**Meyer–Neldel rule from an exponential tail: how a transistor responds**

The model system is an n-channel thin-film transistor with an amorphous oxide channel. Its conduction-band edge lies at Ec, and below it is a tail of localized states with density (Nt/kT₀) exp[−(Ec − E)/kT₀] per volume and energy. Nearly all carriers sit in the tail, and those released to the band edge carry the current with mobility μ₀. The effective mobility μ is the conductivity divided by the electron charge q and the total carrier density n. The quantities μ₀, Nt, T₀ and the effective band-edge density Nc do not depend on temperature T.

**The mobility law**

The gate fixes n. With sharp filling, the limit T/T₀ → 0, the Fermi level lies a distance Ea below Ec, where

n = Nt exp(−Ea/kT₀), so Ea = kT₀ ln(Nt/n).

At finite T < T₀ the distance is ε. Write t = T/T₀. If exp[−(1 − t)ε/kT] ≪ 1, the Fermi integral over the tail can be extended above Ec, and it gives

n = Nt s exp(−ε/kT₀), with s = πt/sin(πt).

Hence ε = Ea + kT₀ ln s. The released density is Nc exp(−ε/kT), and μ is μ₀ times its ratio to n:

μ = μ₀ (Nc/n) exp(−Ea/kT) B
 = μ₀ (Nc/Nt) exp(Ea/kT₀) exp(−Ea/kT) B, with B = s^(−T₀/T).

The prefactor grows as exp(Ea/kT₀), so the Meyer–Neldel energy is kT₀. Since ln s = Σ ζ(2m)t^(2m)/m, summed over m = 1, 2, …, has positive terms, B tends to 1 as t → 0 and falls as t rises.

B is the same for every gate bias. For two densities,

μ₂/μ₁ = (n₂/n₁)^(T₀/T − 1).

The logarithm of this ratio is linear in 1/T and vanishes at T = T₀. Straight Arrhenius lines drawn through the mobilities at the same two temperatures therefore extrapolate to a crossing at T₀.

**Question**

The gate insulator is assumed to have relative permittivity 4 and thickness 100 nm. The induced charge is assumed to fill a channel layer of thickness 5 nm uniformly. The gate overdrive V, counted from the voltage at which the layer is empty, is 2 V, and T = 200 K. Further assumed parameters are T₀ = 600 K, Nt = 4 × 10¹⁹ cm⁻³, Nc = 5 × 10¹⁸ cm⁻³ and μ₀ = 10 cm²/(V s).

How does μ respond to each of these changes, made one at a time from the starting state?

(a) V is raised to 4 V.
(b) T is lowered to 150 K.
(c) T₀ is raised to 700 K.
(d) Nt is raised to 8 × 10¹⁹ cm⁻³.

**Reasoning**

(a) More carriers fill the tail to a higher level. Ea falls and release becomes easier. The factor 1/n falls too, but the release factor grows as n^(T₀/T). For T < T₀ the net effect is a rise.

(b) At fixed n, Ea stays the same while exp(−Ea/kT) falls. B rises and opposes this fall. The calculation gives the balance.

(c) At fixed n and Nt, a broader tail puts the Fermi level deeper, so exp(−Ea/kT) falls. B again opposes the fall. The crossing of the Arrhenius lines moves to the new, higher T₀.

(d) The same carriers fill a smaller fraction of the tail, so Ea rises. The product (Nc/Nt) exp(Ea/kT₀) equals Nc/n and does not change. The release factor alone changes, and μ falls. The crossing stays at T₀, but its mobility falls in proportion to 1/Nt.

**Calculation**

The layer density is n = ε₀εᵣV/(q tᵢ d), where tᵢ is the insulator thickness and d the layer thickness. This gives n = 8.84 × 10¹⁷ cm⁻³, Ea = 197 meV and μ = 3.45 × 10⁻⁴ cm²/(V s) in the starting state. The Meyer–Neldel energy is 51.7 meV.

With primes for changed quantities, the ratios μ′/μ are:

(a) (V′/V)^(T₀/T − 1) = 4
(b) exp[−(Ea/k)(1/T′ − 1/T)] B′/B = 0.0257
(c) (n/Nt)^((T₀′ − T₀)/T) B′/B = 0.162
(d) (Nt′/Nt)^(−T₀/T) = 0.125

| Change | Ea after change (meV) | μ after change (cm²/(V s)) |
|---|---|---|
| (a) higher V | 161 | 0.00138 |
| (b) lower T | 197 | 8.87 × 10⁻⁶ |
| (c) higher T₀ | 230 | 5.60 × 10⁻⁵ |
| (d) higher Nt | 233 | 4.32 × 10⁻⁵ |

The signs agree with the reasoning. In (b) and (c) the loss of released carriers outweighs the rise of B. Of the four changes, cooling lowers the mobility most.

Inverse temperature 1/T runs along the horizontal axis of the figure, which shows straight Arrhenius lines through the calculated mobilities at 200 K and 150 K for overdrives of 1 V, 2 V and 4 V. T₀ = 600 K and all other parameters keep their starting values. A higher overdrive gives a flatter line, and the extrapolated lines cross at T₀.

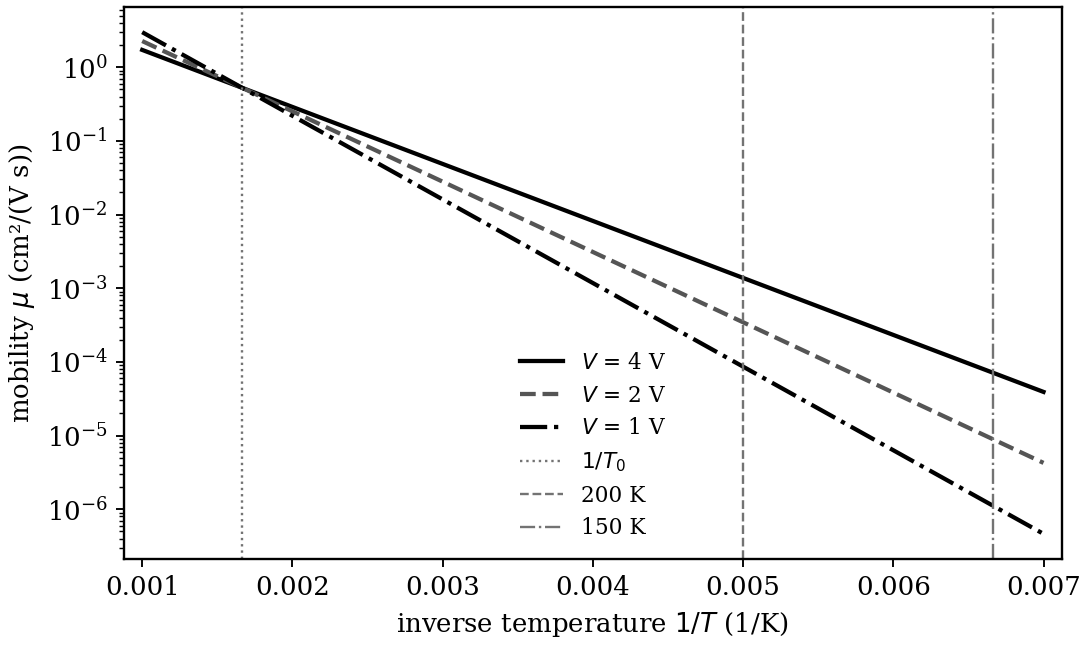

